\section{Premises and conventions}

A particle of mass $m$ and charge $-e$ moves in the field of a point charge $Ze$ fixed at the origin. In units with $\hbar=c=1$ its potential energy is
\begin{equation}
V(r)=-\frac{\xi}{r},\qquad \xi=Z\alpha>0,
\end{equation}
where $\alpha$ is the fine-structure constant. The coupling $\xi$ is treated as a continuous parameter. The field is classical and static, the particle obeys a one-particle wave equation without radiative corrections, and its energy $E$ includes the rest energy. These premises fix the range of validity of all that follows, first for spin $1/2$ and then for spin zero.

For spin $1/2$, write a stationary state in terms of the spherical spinors $\Omega$ as
\begin{equation}
\psi=\frac1r\begin{pmatrix}G(r)\,\Omega_{\kappa m_j}\\ iF(r)\,\Omega_{-\kappa m_j}\end{pmatrix},
\qquad \kappa=\mp\left(j+\tfrac12\right)\ \text{for}\ j=l\pm\tfrac12 ,
\end{equation}
where $l$ is the orbital quantum number of the upper component. The $s_{1/2}$ states have $\kappa=-1$. The starting point is the radial Dirac equation $Hu=Eu$, with
\begin{equation}\label{eq:H}
u=\begin{pmatrix}G\\F\end{pmatrix},\qquad
H=\begin{pmatrix}m-\dfrac{\xi}{r}&-\dfrac{d}{dr}+\dfrac{\kappa}{r}\\ \dfrac{d}{dr}+\dfrac{\kappa}{r}&-m-\dfrac{\xi}{r}\end{pmatrix},
\end{equation}
and the norm $\int_0^\infty(|G|^2+|F|^2)\,dr$. We require $H$ to be self-adjoint, so that energies are real and probability is conserved.

\section{The exponents at the origin}

\paragraph{Predict.} Which terms of $H$ control the solution as $r\to0$? Can the leading power of $r$ depend on $E$ or on $m$?

\medskip
The derivative, the term $\kappa/r$ and the potential all scale as an inverse length, whereas $E$ and $m$ are constants. To separate the two groups, multiply $Hu=Eu$ by $r$ and introduce $D=r\,d/dr=d/d\ln r$. Solving each row for its derivative gives
\begin{equation}\label{eq:system}
Du=(A+rB)\,u,\qquad
A=\begin{pmatrix}-\kappa&\xi\\-\xi&\kappa\end{pmatrix},\qquad
B=\begin{pmatrix}0&E+m\\m-E&0\end{pmatrix}.
\end{equation}
The origin is a regular singular point, so the method of Frobenius applies. Insert $u=r^s\sum_{n\ge0}u_nr^n$ and compare powers:
\begin{equation}
Au_0=s\,u_0,\qquad (s+n-A)\,u_n=Bu_{n-1}\quad(n\ge1).
\end{equation}
The leading exponent is an eigenvalue of $A$, which contains neither $E$ nor $m$. Since $A$ is traceless and $A^2=(\kappa^2-\xi^2)\mathbf 1$,
\begin{equation}\label{eq:exponents}
s=\pm\gamma,\qquad \gamma=\sqrt{\kappa^2-\xi^2},\qquad
\frac FG\to\frac{\kappa+s}{\xi}.
\end{equation}
The ratio follows from the first row of $Au_0=su_0$. For $\gamma\ne0$ there are thus two independent solutions, beginning as $r^{\gamma}$ and $r^{-\gamma}$. If $2\gamma$ is a positive integer, a logarithm may enter the higher terms of the second solution without changing its leading power.

At $\xi=|\kappa|$ the exponents merge. Then $A^2=0$, and the leading equation $Du=Au$ is solved by $u=[\mathbf 1+A\ln(mr)]\,u_0$ with any constant vector $u_0$. For $\xi>|\kappa|$ the exponents are imaginary.

\section{Choosing a solution below the critical coupling}

\paragraph{Predict.} Let $\xi<|\kappa|$. Is a finite norm enough to discard the solution $r^{-\gamma}$?

\medskip
Its norm near the origin is governed by $\int_0 r^{-2\gamma}dr$, which diverges for $\gamma\ge1/2$ and converges for $\gamma<1/2$. Normalisability therefore makes the choice when $\xi^2\le\kappa^2-1/4$, which for $|\kappa|=1$ means $\xi\le\sqrt3/2$. Between this value and $|\kappa|$ both solutions are square integrable at the origin.

We add the premise that the mean potential energy be finite:
\begin{equation}\label{eq:finite}
\int_0^\infty\frac{|G|^2+|F|^2}{r}\,dr<\infty .
\end{equation}
The integrand behaves as $r^{\pm2\gamma-1}$. For every $\gamma>0$ the integral converges with the upper sign and diverges with the lower sign. Condition \eqref{eq:finite} thus selects $r^{+\gamma}$ throughout $\xi<|\kappa|$, and it does so without introducing a length or any other parameter.

\section{The $1s$ level and its end point}

\paragraph{Predict.} For $\kappa=-1$ the exponent $\gamma=\sqrt{1-\xi^2}$ vanishes at $\xi=1$. Where is the $1s$ level at that coupling: at $+m$, at $0$ or at $-m$?

\medskip
The $1s$ state is the nodeless solution with $\kappa=-1$. Try
\begin{equation}
G=r^\gamma e^{-\lambda r},\qquad F=\rho\,G,
\end{equation}
with constants $\lambda$ and $\rho$. Then $Du=(\gamma-\lambda r)u$, and \eqref{eq:system} splits into terms independent of $r$ and terms linear in $r$. The first group reproduces \eqref{eq:exponents}:
\begin{equation}
\rho=\frac{\gamma-1}{\xi}=-\frac{\xi}{1+\gamma},\qquad \rho^2=\frac{1-\gamma}{1+\gamma}.
\end{equation}
The second group gives
\begin{equation}
-\lambda=(E+m)\rho,\qquad -\lambda\rho=m-E .
\end{equation}
Eliminating $\lambda$ leaves $(E+m)\rho^2=m-E$, so that $E=m(1-\rho^2)/(1+\rho^2)=m\gamma$. The first equation then gives $\lambda=m\xi>0$, and the solution is normalisable. Hence
\begin{equation}\label{eq:1s}
E_{1s}=m\sqrt{1-\xi^2},\qquad \frac{dE_{1s}}{d\xi}=-\frac{m\xi}{\sqrt{1-\xi^2}} .
\end{equation}
As $\xi\to1$ the level reaches $E=0$ with infinite slope. It is then in the middle of the gap $-m<E<m$, so the breakdown is distinct from the arrival of a level at the negative-energy continuum. For $\xi>1$ the expression \eqref{eq:1s} is imaginary and cannot be an eigenvalue of a self-adjoint operator.

\section{Beyond the critical coupling}

For $\xi>|\kappa|$ put
\begin{equation}\label{eq:g}
\gamma=ig,\qquad g=\sqrt{\xi^2-\kappa^2}>0 .
\end{equation}
The general solution near the origin is then
\begin{equation}\label{eq:general}
G\to a\,(mr)^{ig}+b\,(mr)^{-ig},\qquad F\to\frac{(D+\kappa)G}{\xi},
\end{equation}
with complex constants $a$ and $b$.

\paragraph{Predict.} Can either the norm or condition \eqref{eq:finite} still single out one combination? If neither can, what happens to the quantisation of the energy?

\medskip
Both powers have unit modulus. The leading term of any nonzero solution is a periodic function of $\ln r$, and as a two-component vector it vanishes nowhere, because it solves the first-order system $Du=Au$. Every solution is therefore square integrable at the origin, and every nonzero solution makes \eqref{eq:finite} diverge logarithmically. The first criterion accepts all solutions and the second rejects all.

At large $r$, for any $|E|<m$, one solution decays as $e^{-\lambda r}$ times a power of $r$, where
\begin{equation}
\lambda=\sqrt{m^2-E^2}.
\end{equation}
Continued inward, it is normalisable whatever the value of $E$. Without a further condition the energy is not quantised.

The form of that condition follows from the symmetry of $H$. Take two functions $u$ and $v$ that decay at infinity. In $u^\dagger Hv-(Hu)^\dagger v$ the terms without derivatives cancel, and the rest is the derivative of $F_u^*G_v-G_u^*F_v$. Thus
\begin{equation}\label{eq:J}
\int_0^\infty\left[u^\dagger Hv-(Hu)^\dagger v\right]dr=J[u,v],\qquad
J[u,v]=\lim_{r\to0}\left(G_u^*F_v-F_u^*G_v\right).
\end{equation}
Symmetry requires $J=0$ for every pair of admitted functions. Below the critical coupling the selected solutions satisfy this, since each product vanishes as $r^{2\gamma}$. Above it, inserting $F$ from \eqref{eq:general} cancels the terms in $\kappa$ and leaves
\begin{equation}\label{eq:J2}
J[u,v]=\frac1\xi\lim_{r\to0}\left(G_u^*\,DG_v-G_v\,DG_u^*\right).
\end{equation}

\paragraph{Predict.} Evaluate $J[u,u]$ for \eqref{eq:general}. Is the pure power $r^{ig}$, the continuation of $r^{\gamma}$, admissible?

\medskip
The cross terms between $a$ and $b$ cancel, and
\begin{equation}\label{eq:flux}
J[u,u]=\frac{2ig}{\xi}\left(|a|^2-|b|^2\right).
\end{equation}
A pure power gives a nonzero result and is excluded. We need $|a|=|b|$, which makes $G$ a constant multiple of a real sine:
\begin{equation}\label{eq:sine}
G\to\sin\theta,\qquad F\to\frac{g\cos\theta+\kappa\sin\theta}{\xi},\qquad \theta=g\ln(mr)+\delta .
\end{equation}
The radial functions oscillate infinitely often as $r\to0$. For two such functions with phases $\delta_u$ and $\delta_v$, equation \eqref{eq:J2} gives
\begin{equation}\label{eq:phases}
J[u,v]=\frac g\xi\left(\sin\theta_u\cos\theta_v-\cos\theta_u\sin\theta_v\right)=\frac g\xi\sin(\delta_u-\delta_v).
\end{equation}
All states of a given $\kappa$ must therefore share one phase $\delta$, modulo $\pi$, independent of their energy.

By Weyl's theory of singular end points, a radial Dirac operator needs no condition at infinity, and it needs one real condition at an end point where all solutions are square integrable. Each $\delta$ modulo $\pi$ in \eqref{eq:sine} thus defines a self-adjoint Hamiltonian, and different phases define different Hamiltonians. This is the breakdown at $Z\alpha=|\kappa|$: the parameter-free choice \eqref{eq:finite} ceases to exist, and $\delta$ has to be supplied in addition to $m$ and $Z\alpha$. The channels with $|\kappa|=1$ are the first to be affected.

\section{Discrete scaling}

Trade the phase for a length $r_0$ by writing $\delta=-g\ln(mr_0)$. The boundary condition becomes
\begin{equation}\label{eq:bc}
G\to\text{const}\times\sin\left(g\ln\frac r{r_0}\right).
\end{equation}

\paragraph{Predict.} The leading equation $Du=Au$ is unchanged by any rescaling of $r$. Which rescalings also preserve \eqref{eq:bc}?

\medskip
A shift of the argument by $\pi$ changes the sign of the sine, and the constant absorbs the sign. The surviving rescalings are the integer powers of
\begin{equation}\label{eq:q}
q=e^{-\pi/g},
\end{equation}
which is also the ratio of successive nodes of the sine.

Let $S(m,r_0)$ be the set of eigenvalues at fixed $\xi$ and $\kappa$. The lengths $r_0$ and $qr_0$ define the same Hamiltonian, so
\begin{equation}\label{eq:periodic}
S(m,qr_0)=S(m,r_0).
\end{equation}
Next let $u(r)$ be an eigenfunction with parameters $(E,m,r_0)$, and let $\Lambda>0$. The operator $D$ is invariant under dilation, and $B$ is linear in $E$ and $m$. Hence $u(\Lambda r)$ is an eigenfunction with parameters $(\Lambda E,\Lambda m,r_0/\Lambda)$. Choosing $\Lambda=q$ and using \eqref{eq:periodic} gives
\begin{equation}\label{eq:scaling}
S(qm,r_0)=q\,S(m,r_0).
\end{equation}
The levels scale by $e^{-\pi/g}$ when the mass is scaled with them. At fixed mass, the statement is \eqref{eq:periodic}: the spectrum is periodic in $\ln r_0$ with period $\pi/g$.

\paragraph{Predict.} For which values of $r_0$ does a level lie at the lower edge of the gap, $E=-m$? What kind of sequence must they form?

\medskip
At $E=-m$ the two rows of \eqref{eq:system} read, for all $r$,
\begin{equation}
(D+\kappa)G=\xi F,\qquad (D-\kappa)F=(2mr-\xi)G .
\end{equation}
Apply $D-\kappa$ to the first and use the second:
\begin{equation}\label{eq:edge}
D^2G=(2m\xi r-g^2)\,G .
\end{equation}
With $x=\sqrt{8m\xi r}$ we have $D=\tfrac12x\,d/dx$, so $(x\,d/dx)^2G=(x^2-4g^2)G$. This is the modified Bessel equation of order $2ig$, and its decaying solution is
\begin{equation}\label{eq:K}
G=K_{2ig}(x)=\int_0^\infty e^{-x\cosh t}\cos(2gt)\,dt .
\end{equation}
For small $x$ use $K_\nu=\pi(I_{-\nu}-I_\nu)/(2\sin\pi\nu)$ and $I_\nu\to(x/2)^\nu/\Gamma(1+\nu)$. With $\nu=2ig$ the two functions $I_{\pm\nu}$ are complex conjugates, and
\begin{equation}\label{eq:Ksmall}
G\to-\frac{\pi\,\sin\left[g\ln(2m\xi r)-\sigma\right]}{\sinh(2\pi g)\,|\Gamma(1+2ig)|},\qquad
\sigma=\operatorname{Im}\ln\Gamma(1+2ig).
\end{equation}
Here and below, $\ln\Gamma$ is the branch that is real on the positive real axis and continuous in the upper half-plane. Agreement with \eqref{eq:bc} requires $g\ln(2m\xi r_0)-\sigma=-n\pi$ with an integer $n$. A level lies at $E=-m$ when $r_0$ takes one of the values
\begin{equation}\label{eq:rn}
r^{(n)}=\frac1{2m\xi}\exp\left(\frac{\sigma-n\pi}{g}\right),\qquad \frac{r^{(n+1)}}{r^{(n)}}=e^{-\pi/g}.
\end{equation}
They form a geometric sequence, all of whose members label the same boundary condition.

\section{The spinless particle}

For spin zero the premise is the Klein--Gordon equation in the same potential,
\begin{equation}
\left[\left(E+\frac\xi r\right)^2+\nabla^2-m^2\right]\phi=0 .
\end{equation}

\paragraph{Predict.} Squaring the potential produces a term $\xi^2/r^2$, which competes with the centrifugal term. What takes the place of $|\kappa|$? Is the critical coupling zero for $l=0$?

\medskip
Write $\phi=r^{-1/2}w(r)Y_{lm_l}$. The Laplacian acts on the radial factor as $r^{-2}[D^2+D-l(l+1)]$. Moving $r^{-1/2}$ to the left replaces $D$ by $D-1/2$, which turns the bracket into $D^2-(l+1/2)^2$. Therefore
\begin{equation}\label{eq:KG}
D^2w=\left(\mu^2-2E\xi r+\lambda^2r^2\right)w,\qquad \mu=\sqrt{\left(l+\tfrac12\right)^2-\xi^2}.
\end{equation}
Near the origin $w\sim r^{\pm\mu}$. The role of $|\kappa|$ passes to $l+1/2$, and the $s$ wave becomes critical at $Z\alpha=1/2$.

Below this limit we require $\int|w|^2dr/r$ to be finite, in parallel with \eqref{eq:finite}, and this selects $r^{+\mu}$. The nodeless trial function $w=r^\mu e^{-\lambda r}$ gives
\begin{equation}
D^2w=\left[\mu^2-(2\mu+1)\lambda r+\lambda^2r^2\right]w ,
\end{equation}
so it solves \eqref{eq:KG} if $(\mu+1/2)\lambda=E\xi$. Square this relation, insert $\lambda^2=m^2-E^2$, and use $(\mu+1/2)^2+\xi^2=\mu+1/2$, which holds for $l=0$. The result is
\begin{equation}
E_{1s}=m\sqrt{\tfrac12+\sqrt{\tfrac14-\xi^2}} .
\end{equation}
This level ends at $m/\sqrt2$ when $\xi=1/2$, again at a square-root branch point.

Above the limit, $\mu=ig$, where from now on
\begin{equation}\label{eq:gKG}
g=\sqrt{\xi^2-\left(l+\tfrac12\right)^2}.
\end{equation}
The flux of the conserved current through a sphere is proportional to $r^2\operatorname{Im}(\phi^*\partial_r\phi)$ integrated over angles, which equals $\operatorname{Im}(w^*Dw)$. We require it to vanish at the origin for every superposition of admitted solutions. This is the vanishing of the form \eqref{eq:J2} with $w$ in place of $G$. The steps \eqref{eq:flux} to \eqref{eq:phases} then apply again, and $w$ obeys \eqref{eq:bc}. At $E=-m$, equation \eqref{eq:KG} coincides with \eqref{eq:edge}, so \eqref{eq:rn} holds as well, with $g$ from \eqref{eq:gKG}.

\paragraph{Predict.} To find the levels inside the gap, the phase of the decaying solution must be matched to \eqref{eq:bc}. How will $r_0$ enter the resulting equation?

\medskip
Put $z=2\lambda r$, $k=E\xi/\lambda$ and $y=z^{1/2}w$. Equation \eqref{eq:KG} becomes Whittaker's equation,
\begin{equation}
\frac{d^2y}{dz^2}+\left(-\frac14+\frac kz+\frac{1/4+g^2}{z^2}\right)y=0 .
\end{equation}
Its decaying solution is $W_{k,ig}(z)$, whose connection formula at small $z$ gives
\begin{equation}
w\to Cz^{ig}+C^*z^{-ig},\qquad C=\frac{\Gamma(-2ig)}{\Gamma(\tfrac12-k-ig)} .
\end{equation}
Since $\Gamma(-2ig)=i\,\Gamma(1-2ig)/(2g)$, the phase of $C$ is $\pi/2-\sigma+\eta(k)$, where $\eta(k)=\operatorname{Im}\ln\Gamma(\tfrac12-k+ig)$. Consequently
\begin{equation}
w\to-2|C|\sin\left[g\ln(2\lambda r)+\eta(k)-\sigma\right].
\end{equation}
Matching to \eqref{eq:bc} yields the quantisation condition
\begin{equation}\label{eq:quant}
g\ln(2\lambda r_0)+\eta(k)-\sigma=-n\pi,\qquad n\ \text{an integer}.
\end{equation}
It is an equation for $k$ alone, because the definitions of $k$ and $\lambda$ give
\begin{equation}\label{eq:Ek}
\frac Em=\frac{k}{\sqrt{k^2+\xi^2}},\qquad \frac\lambda m=\frac{\xi}{\sqrt{k^2+\xi^2}} .
\end{equation}
Replacing $r_0$ by $qr_0$ lowers the left side of \eqref{eq:quant} by $\pi$. The energies are reproduced with their labels shifted by one:
\begin{equation}\label{eq:shift}
E_{n+1}(qr_0)=E_n(r_0).
\end{equation}
As $E\to-m$ we have $k\to-\infty$, and Stirling's formula gives $\eta-g\ln|k|\to0$. Since $2\lambda|k|\to2m\xi$, condition \eqref{eq:quant} reduces to \eqref{eq:rn}.

\paragraph{Predict.} Surround the charge with an impenetrable wall of radius $R$, so that $w(R)=0$. Do the levels converge as $R\to0$?

\medskip
The Frobenius solutions of \eqref{eq:KG} are $r^s[1-2E\xi r/(2s+1)+\dots]$ with $s=\pm ig$. For $|E|\le m$ the corrections to the sine are thus of order $mr$ relative to its amplitude. For $mR\to0$ the wall places a node of the sine at $R$, which is \eqref{eq:bc} with $r_0=R$. The spectrum therefore has no limit as the wall shrinks: it runs through the same cycle each time $R$ decreases by the factor $q$.

\section{Numerical illustration: a spinless particle at $Z=83$}

The spinless limit $Z\alpha=1/2$ corresponds to $Z=68.52$. Take a point charge with $Z=83$, for which $\xi=0.6057$. This is below $\sqrt3/2$, so a Dirac particle needs no extra parameter and has $E_{1s}=0.7957\,m$. For a spinless particle $\xi$ lies between $1/2$ and $3/2$, so the $s$ wave is supercritical and the waves with $l\ge1$ are not. For $l=0$,
\begin{equation}
g=0.3418,\qquad \sigma=-0.2901,\qquad q=1.0201 \times 10^{-4} .
\end{equation}
The length $r_0$ is a parameter of the model. For the four assumed values of $mr_0$ in the first column below, solving \eqref{eq:quant} for $k$ and using \eqref{eq:Ek} gives these model levels.

\begin{center}
\begin{tabular}{cccc}
\hline
$mr_0$ (assumed) & $E_1/m$ & $E_2/m$ & $E_3/m$\\
\hline
$0.01$ & $0.6841$ & $0.9342$ & $0.9737$\\
$0.001$ & $0.4970$ & $0.9160$ & $0.9693$\\
$0.0001$ & $-0.0883$ & $0.8807$ & $0.9620$\\
$0.00005$ & $-0.5994$ & $0.8623$ & $0.9587$\\
\hline
\end{tabular}
\end{center}

At one and the same $Z\alpha$, the level $E_1$ falls from positive to negative energy as $r_0$ decreases. By \eqref{eq:rn} it reaches $-m$ at $mr^{(1)}=3.6036 \times 10^{-5}$, and the level $E_2$ does so at $mr^{(2)}=3.6758 \times 10^{-9}$. In the first row the ratio of binding energies is $(m-E_2)/(m-E_1)=0.208$, far larger than $q$. The factor $q$ therefore does not give the spacing of these levels at fixed $m$ and $r_0$.

\paragraph{Predict.} Multiply the first value of $mr_0$ by $q$, which gives $1.02 \times 10^{-6}$. Without solving anything, state $E_2$, $E_3$ and $E_4$.

\medskip
Solving \eqref{eq:quant} afresh gives $E_2/m=0.6841$, $E_3/m=0.9342$ and $E_4/m=0.9737$. These are the entries of the first row with each label raised by one, as \eqref{eq:shift} requires.

The steep fall of $E_1$ to $-m$ as $r_0$ decreases contrasts with the slow drift of $E_2$ and $E_3$, which stay near the top of the gap. The figure follows these solutions of \eqref{eq:quant} for $Z=83$ and $l=0$ through one period in $\ln r_0$, from $mr^{(1)}=3.6 \times 10^{-5}$ to $mr^{(1)}/q=0.35$. At the right end $E_1$ and $E_2$ reach the values that $E_2$ and $E_3$ have at the left end, so the curves join up and the spectrum repeats.

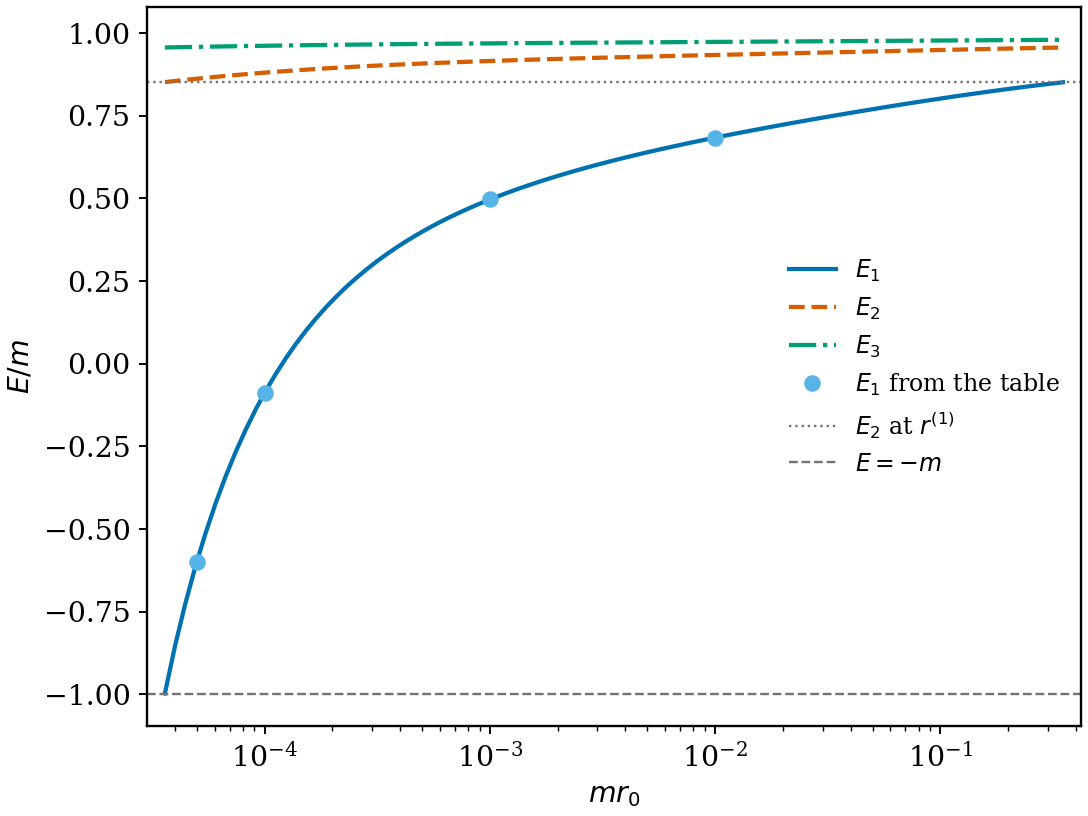

Finally, replace the boundary condition by the wall. A level lies at $E=-m$ when $K_{2ig}(\sqrt{8m\xi R})=0$. Evaluating the integral \eqref{eq:K} without any small-$x$ expansion, one finds the zeros next to $r^{(1)}$ and $r^{(2)}$ at
\begin{equation}
mR_1=3.6038 \times 10^{-5},\qquad mR_2=3.6758 \times 10^{-9},\qquad \frac{R_2}{R_1}=1.0200 \times 10^{-4} .
\end{equation}
The ratio of the two wall radii agrees with the discrete scaling factor $e^{-\pi/g}=1.0201 \times 10^{-4}$ to a relative difference of $6 \times 10^{-5}$.